Sticking criterion for exponentially distributed asperities: comments on limits and scaling

The result under comment: for equal asperities of tip radius R whose heights are exponentially distributed with scale b, the net force is attractive at every separation d ≥ 0 if and only if

W > W_c = E∗ b^(3/2) / (2√(πR)).

Here W is the work of adhesion per area and E∗ the contact modulus.

[1] On "each asperity follows the DMT law"

A flat plane stands at distance d from the level where the heights z begin. The density of heights is e^(−z/b)/b for z > 0. An asperity with z > d has the overlap δ = z − d and exerts the force

F(δ) = (4/3) E∗ √R δ^(3/2) − 2πRW,

with repulsion counted positive. An asperity with z < d exerts none. The asperities act independently, and overlaps are small against R.

[2] On "at every separation"

Among the asperities that touch, the overlap again has the density e^(−δ/b)/b, whatever d ≥ 0 is. The mean of δ^(3/2) is therefore b^(3/2) Γ(5/2), with Γ(5/2) = 3√π/4, and the mean force per contact is

f = √π E∗ √R b^(3/2) − 2πRW = 2πRW (λ − 1), λ = W_c/W.

Of N asperities, N e^(−d/b) touch. The net force is P = N e^(−d/b) f. The separation sets its size, and λ sets its sign: attraction for λ < 1, zero for λ = 1, repulsion for λ > 1.

[3] On what dimensional analysis gives

The five quantities f, E∗, R, W and b involve two independent dimensions, force and length. Three groups remain:

f/(RW) = Φ(E∗b/W, b/R).

The contact law reduces this further. E∗ enters through E∗√R b^(3/2) and W through RW, so Φ depends on the single product (E∗b/W)(b/R)^(1/2) = 2√π λ. Near the crossover, small relative changes add up to

λ − 1 ≈ ΔE∗/E∗ − ΔW/W + (3/2) Δb/b − (1/2) ΔR/R.

[4] On the crossover as a comparison of lengths

A single asperity is force-free at the overlap δ₀ = (3πW√R/(2E∗))^(2/3). In these terms λ = Γ(5/2) (b/δ₀)^(3/2), and the criterion λ < 1 reads δ₀ > Γ(5/2)^(2/3) b, that is, δ₀ > 1.21 b.

[5] On weak and strong adhesion, soft and stiff contacts

For λ ≫ 1 (small W or large E∗), f = √π E∗√R b^(3/2) (1 − 1/λ): elastic repulsion with the relative correction −W/W_c. For λ ≪ 1 (large W or small E∗), f = −2πRW (1 − λ): full adhesion of every contact, weakened by the fraction W_c/W. At fixed W the crossover modulus is E_c = 2√(πR) W/b^(3/2) = E∗/λ.

[6] On tip radius

With R_c = E∗² b³/(4πW²), the mean force becomes

f = 2πW (√(R R_c) − R).

For b ≪ R ≪ R_c it is repulsive and grows as √R, with relative correction −√(R/R_c). For R ≫ R_c it is attractive and grows as R, with relative correction −√(R_c/R). Setting df/dR = 0 gives the greatest repulsion at R = R_c/4, where f = πWR_c/2. Blunting a tip thus raises the repulsion per contact up to R_c/4 and lowers it beyond.

[7] On height scale

The crossover lies at b_c = (2√(πR) W/E∗)^(2/3), and λ = (b/b_c)^(3/2). At fixed d,

P/(2πRWN) = e^(−d/b) [(b/b_c)^(3/2) − 1].

For b ≪ b_c the bracket is −1 + (b/b_c)^(3/2): the contacts adhere, while their number falls as e^(−d/b). For b large against both b_c and d, but still small against R, expansion of the exponential gives

P/(2πRWN) = (b/b_c)^(3/2) [1 − d/b − (b_c/b)^(3/2) + …].

When d > 0, the leading correction at large b/b_c and fixed d/b_c comes from the asperities that fail to touch, not from adhesion. At d = 0 the adhesive correction leads.

[8] On the restriction d ≥ 0

Let the plane pass the base level by D = −d = bt. All N asperities now touch, and the force per asperity is

P/N = 2πRW [λ g(t) − 1], g(t) = e^t Γ(5/2, t)/Γ(5/2),

where Γ(5/2, t) is the integral of y^(3/2) e^(−y) from t to ∞. Since g(t) is the mean of (x + t)^(3/2) over the density e^(−x), divided by Γ(5/2), it rises from 1 without bound. For λ < 1 there is thus one balance point, g(t) = 1/λ. It is stable: pushing in gives repulsion, pulling out gives attraction.

The plot below shows the net force P/(2πRWN) against d/b on both sides of the base level, with λ held at 1/2, 1 and 3/2. For d ≥ 0 each curve keeps the sign of λ − 1, and for λ = 1 the force is zero throughout. For d < 0 all three rise as the plane is pushed in, and the curve for λ = 1/2 crosses zero at its balance point.

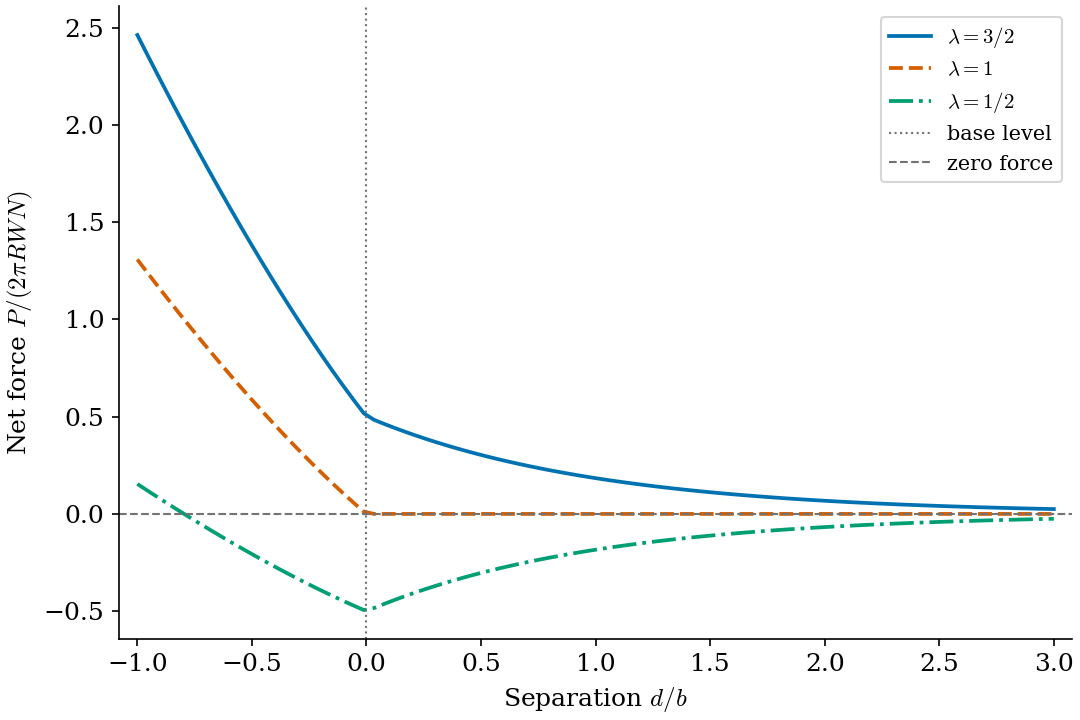

Just below threshold, put L = ln(1/λ). The part of the integral below t is (2/5)t^(5/2) to leading order, so t − k t^(5/2) ≈ L with k = 8/(15√π), and

t ≈ L + k L^(5/2).

Far below threshold, the mean of (x + t)^(3/2) is t^(3/2)[1 + 3/(2t) + …], which gives

t ≈ δ₀/b − 1, or D ≈ δ₀ − b.

The plane then settles at the single-asperity overlap, reduced by the mean height.

Two trial values of λ:
λ = 0.9: numerical root t = 0.1064; near-threshold formula 0.1064.
λ = 0.01: numerical root t = 25.04; far-below formula 25.05.

[9] On the unbounded tail

Cut the heights off at H and let x = (H − d)/b. Overlaps now end at bx. Raising this limit adds overlaps larger than all those present, so the mean of δ^(3/2) rises steadily from 0 towards b^(3/2) Γ(5/2). For λ > 1 the force therefore changes sign once, at x_c, provided H > b x_c. It is attractive for x < x_c, the last stretch before separation. The condition is

λ γ(5/2, x)/Γ(5/2) = 1 − e^(−x),

where γ(5/2, x) is the integral of y^(3/2) e^(−y) from 0 to x. To next-to-leading order, γ(5/2, x) = (2/5)x^(5/2)(1 − 5x/7) and 1 − e^(−x) = x(1 − x/2). Hence, for λ ≫ 1,

x_c ≈ X (1 + X/7), X = (5/2)^(2/3) δ₀/b.

"Repulsive at every d ≥ 0" for λ > 1 thus rests on the unbounded tail. For λ ≤ 1 the cut leaves the force attractive at every 0 ≤ d < H.

[10] On numbers

Take a model silicon carbide contact with R = 30 nm and b = 1 nm, an assumed contact modulus E∗ = 200 GPa and an assumed work of adhesion W = 0.1 J/m². The results belong to this model.

Threshold: W_c = 10.3 J/m², hence λ = 103.
Adhesive force per contact: 2πRW = 18.8 nN.
Mean net force per contact: f = 1920 nN, repulsive.
Force-free overlap of one asperity: δ₀ = 0.0550 nm.

Crossovers, each with the other parameters held fixed:
modulus E_c = 1.94 GPa;
height scale b_c = 0.0455 nm;
tip radius R_c = 318 µm.

The model lies on the repulsive side, and the relative adhesive correction to its elastic force is −1/λ = −0.00971. With an unbounded tail it does not stick at any d ≥ 0. With the tail cut off at H > b x_c, attraction remains over the last b x_c = 0.103 nm before separation; the expansion in [9] gives 0.103 nm.